# Capillary levelling rate of a doped glass film

A phosphosilicate glass film covers a flat substrate at $z=0$ and has mean thickness $H$. During reflow its surface carries a small sinusoidal ripple,

$$h(x,t)=H+a(t)\cos qx,\qquad q=\frac{2\pi}{\lambda},\qquad |qa|\ll1,\quad |a|\ll H .$$

The glass is an incompressible Newtonian liquid of uniform viscosity $\eta$ and surface tension $\gamma$. It does not slip at the substrate. Inertia and gravity are left out, and the gas above exerts a uniform pressure, taken as zero. With $k=qH$, the amplitude obeys $\dot a=-\Gamma a$, where

$$\boxed{\;\Gamma=\frac{\gamma q}{2\eta}\,\frac{\sinh k\cosh k-k}{\cosh^2k+k^2}\;}$$

Two derivations follow. The first solves for the flow and balances stresses at the surface. The second balances energies and finds the dissipation by a minimum principle, without solving a flow equation. Both use $y=qz$, $S=\sinh k$ and $C=\cosh k$. A prime means $d/dy$.

## Derivation 1: flow field and surface stresses

**Velocity and pressure.** Let $w$ be the vertical velocity and $u$ the horizontal one. For a ripple proportional to $\cos qx$, write

$$w=\phi(y)\cos qx,\qquad u=-\phi'(y)\sin qx .$$

This pair satisfies $\partial_xu+\partial_zw=0$. The horizontal Stokes equation, $\partial_xp=\eta\nabla^2u$, gives

$$p=\eta q\,(\phi'''-\phi')\cos qx .$$

Inserting this in the vertical equation, $\partial_zp=\eta\nabla^2w$, leaves

$$\phi''''-2\phi''+\phi=0 .$$

**Substrate.** No slip requires $\phi(0)=\phi'(0)=0$. The solutions that meet both conditions are

$$\phi=A(\sinh y-y\cosh y)+B\,y\sinh y .$$

**Tangential stress.** The gas exerts no shear on the glass. To first order in $a$ the condition applies at $z=H$:

$$\eta(\partial_zu+\partial_xw)=-\eta q(\phi''+\phi)\sin qx=0 .$$

At $y=k$ this reads

$$-AkC+B(C+kS)=0 .$$

It is met by $A=b(C+kS)$ and $B=b\,kC$, with one constant $b$ left. The surface velocity amplitude is then

$$\phi(k)=b\left[(C+kS)(S-kC)+k^2SC\right]=b\,(SC-k),$$

where $C^2-S^2=1$ was used.

**Normal stress.** With tensile stress counted positive, the normal stress in the liquid is

$$\sigma_{zz}=-p+2\eta\,\partial_zw=\eta q\,(3\phi'-\phi''')\cos qx .$$

Differentiating $\phi$ and setting $y=k$ gives

$$3\phi'-\phi'''=2\left[A(C-kS)+BkC\right]=2b\left[C^2-k^2S^2+k^2C^2\right]=2b\,(C^2+k^2).$$

Surface tension imposes $\sigma_{zz}=\gamma\,\partial_x^2h=-\gamma q^2a\cos qx$, so a crest is under compression. Therefore

$$b=-\frac{\gamma q\,a}{2\eta\,(C^2+k^2)} .$$

**Surface motion.** To first order the surface moves with the liquid, $\partial_th=w$ at $z=H$. Hence

$$\dot a=\phi(k)=b\,(SC-k)=-\frac{\gamma q}{2\eta}\,\frac{SC-k}{C^2+k^2}\,a ,$$

which is the stated result.

## Derivation 2: surface energy and least dissipation

**Energy released.** Angle brackets denote an average over one wavelength. Per unit substrate area, the ripple adds the surface energy

$$E=\frac{\gamma}{2}\left\langle(\partial_xh)^2\right\rangle=\frac{\gamma q^2a^2}{4},$$

to second order in $a$. With $W=\dot a$, its rate of change is $\dot E=\gamma q^2aW/2$. Without inertia or gravity, the energy released is dissipated by viscosity: $-\dot E=D$.

**Minimum principle.** Consider all incompressible velocity fields that are periodic in $x$, vanish at the substrate and have the prescribed normal velocity $W\cos qx$ at $z=H$. Their tangential velocity at the surface is free. Let $\mathbf u$ be the actual Stokes flow, with stress $\boldsymbol\sigma$, and let $\mathbf u+\boldsymbol\delta$ be another such field. The dissipation is quadratic in velocity, so over one period

$$D[\mathbf u+\boldsymbol\delta]=D[\mathbf u]+D[\boldsymbol\delta]+2\int\boldsymbol\sigma:\nabla\boldsymbol\delta\,dV .$$

Since $\nabla\cdot\boldsymbol\sigma=0$, the last integral becomes a boundary integral of $\mathbf n\cdot\boldsymbol\sigma\cdot\boldsymbol\delta$. It vanishes for three reasons:

- at the substrate, $\boldsymbol\delta=0$;
- at the surface, $\delta_z=0$ and $\sigma_{xz}=0$;
- the two lateral sides cancel by periodicity.

Because $D[\boldsymbol\delta]\ge0$, the actual flow has the least dissipation.

**Dissipation of a trial flow.** By linearity and symmetry, the actual flow has the form

$$w=Wf(y)\cos qx,\qquad u=-Wf'(y)\sin qx,$$

with $f(0)=f'(0)=0$ and $f(k)=1$. It suffices to minimise within this class. The local dissipation is $\eta[2(\partial_xu)^2+2(\partial_zw)^2+(\partial_zu+\partial_xw)^2]$. Averaging over $x$ and integrating over $z$ gives, per unit area,

$$D=\frac{\eta qJW^2}{2},\qquad J=\int_0^k\left[(f''+f)^2+4f'^2\right]dy .$$

**Removing the differential equation.** Put $g=f''-f$. Since $(f''+f)^2=g^2+4ff''$ and $ff''+f'^2=(ff')'$, the functional becomes

$$J=\int_0^kg^2\,dy+4f(k)f'(k).$$

The two conditions at the substrate determine $f$ from $g$. With $t=k-y$, the surface values are

$$f(k)=\int_0^kg\,\sinh t\,dt=1,\qquad f'(k)=\int_0^kg\,\cosh t\,dt .$$

Every square-integrable $g$ that meets the first equation gives an admissible $f$. The task is now to minimise a quadratic integral under one linear constraint.

**Completing the square.** With $r=g+2\cosh t$,

$$J=\int_0^kr^2\,dt-4\int_0^k\cosh^2t\,dt ,$$

and the constraint becomes

$$\int_0^kr\sinh t\,dt=1+2\int_0^k\sinh t\cosh t\,dt=1+S^2=C^2 .$$

The Cauchy–Schwarz inequality gives $\int r^2dt\ge C^4/\int\sinh^2t\,dt$, with equality when $r$ is proportional to $\sinh t$. The two remaining integrals are

$$\int_0^k\sinh^2t\,dt=\frac{SC-k}{2},\qquad \int_0^k\cosh^2t\,dt=\frac{SC+k}{2}.$$

Hence

$$J_{\min}=\frac{2}{SC-k}\,C^4-2(SC+k)=\frac{2\,(C^4-S^2C^2+k^2)}{SC-k}=\frac{2\,(C^2+k^2)}{SC-k}.$$

The minimiser has $r=0$ at $t=0$, where $\cosh t$ and $f$ both equal one. Hence $f''+f=g+2f=r=0$ there: the least-dissipation field has zero surface shear.

**Energy balance.** Setting $-\dot E=D$ yields

$$-\frac{\gamma q^2aW}{2}=\eta qW^2\,\frac{C^2+k^2}{SC-k}.$$

For $W\ne0$, division by $W$ gives

$$\dot a=W=-\frac{\gamma q}{2\eta}\,\frac{SC-k}{C^2+k^2}\,a ,$$

the same rate as in Derivation 1.

## Thin and thick films

Expanding the rate for small $k$ gives

$$\Gamma=\frac{\gamma H^3q^4}{3\eta}\left[1-\frac{9}{5}(qH)^2+\cdots\right].$$

The leading term is the thin-film rate. At fixed thickness, doubling the wavelength in this limit lengthens the levelling time by a factor of 16.

For large $k$, dividing numerator and denominator by $C^2$ shows that the fraction tends to 1. The rate then becomes

$$\Gamma\to\frac{\gamma q}{2\eta},$$

which does not contain the thickness. In this limit, doubling the wavelength doubles the levelling time.

The full rate follows the thin-film limit at small $qH$, then bends over to the thick-film limit and stays below both. All rates are plotted against $qH$ after division by $\gamma q/(2\eta)$, which leaves no other parameter to fix. The two limits cross at $qH=$ 1.14, where the full rate is only 0.30 times their common value.

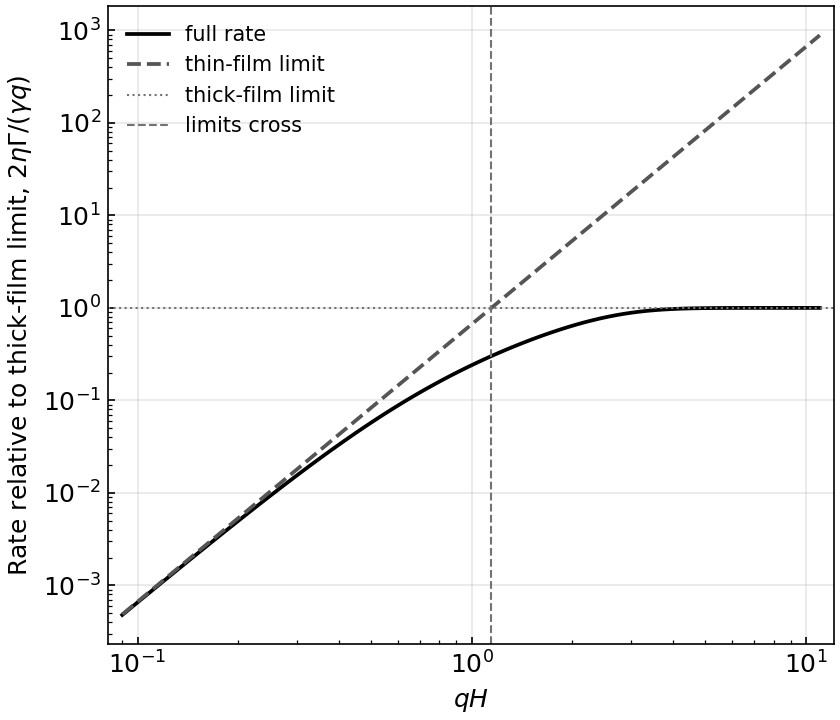

## A reflow calculation at 1050 °C

Take a model glass film 1000 nm thick, held at 1050 °C for 1800 s. Its viscosity is assumed to be 10⁸ Pa s and its surface tension 0.3 N/m. The temperature enters through these two assumed values, so the rates below belong to the model. The initial ripple amplitude is 20 nm. The largest slope, at the shortest wavelength in the table, is $qa=$ 0.0628.

| Wavelength (nm) | $qH$ | Full rate $\Gamma$ (1/s) | Thin-film rate (1/s) | Amplitude left (nm) |
|---:|---:|---:|---:|---:|
| 2000 | 3.14 | 0.00427 | 0.0974 | 0.00917 |
| 4000 | 1.57 | 0.00113 | 0.00609 | 2.62 |
| 8000 | 0.785 | 1.81 × 10⁻⁴ | 3.81 × 10⁻⁴ | 14.4 |
| 16000 | 0.393 | 1.86 × 10⁻⁵ | 2.38 × 10⁻⁵ | 19.3 |

The last column is the initial amplitude times $e^{-\Gamma t}$, computed with the full rate. In each row the thin-film formula gives the larger rate, so it would predict too short an anneal. At a wavelength of 4000 nm the overestimate is a factor of 5.39.

The time $t_{1/2}$ to halve an amplitude follows from $e^{-\Gamma t_{1/2}}=1/2$. For the 4000 nm ripple it is 10.2 minutes; for the 8000 nm ripple it is 63.7 minutes. The ratio of these times, 6.23, depends on the thickness and the two wavelengths but not on $\gamma$ or $\eta$, which cancel.

If the amplitude falls from $a_1$ to $a_2$ in a time $t$, the result can be inverted:

$$\frac{\gamma}{\eta}=\frac{2\ln(a_1/a_2)}{qt}\,\frac{\cosh^2k+k^2}{\sinh k\cosh k-k}.$$

Levelling data therefore determine the ratio $\gamma/\eta$. A separate value of $\gamma$ is needed to obtain $\eta$.

## What each route assumes

**Both routes** assume:

- an incompressible Newtonian glass whose viscosity is uniform and constant during the anneal;
- a uniform, constant surface tension and a gas that exerts no shear;
- a flat, rigid substrate without slip, and a mean thickness that neither reaction nor evaporation changes;
- a ripple of small slope, small compared with the thickness, that varies in one lateral direction;
- no inertia and no gravity.

**Derivation 1** uses the local force balance throughout the film and both stress conditions at the surface. Surface tension enters as a normal stress proportional to curvature. The route needs the pressure, and it yields the complete velocity field.

**Derivation 2** uses surface tension as energy per unit area and assumes that viscosity dissipates all the energy released. The local force balance and zero surface shear enter through the proof of the minimum principle. The route needs neither the pressure field nor the normal-stress condition.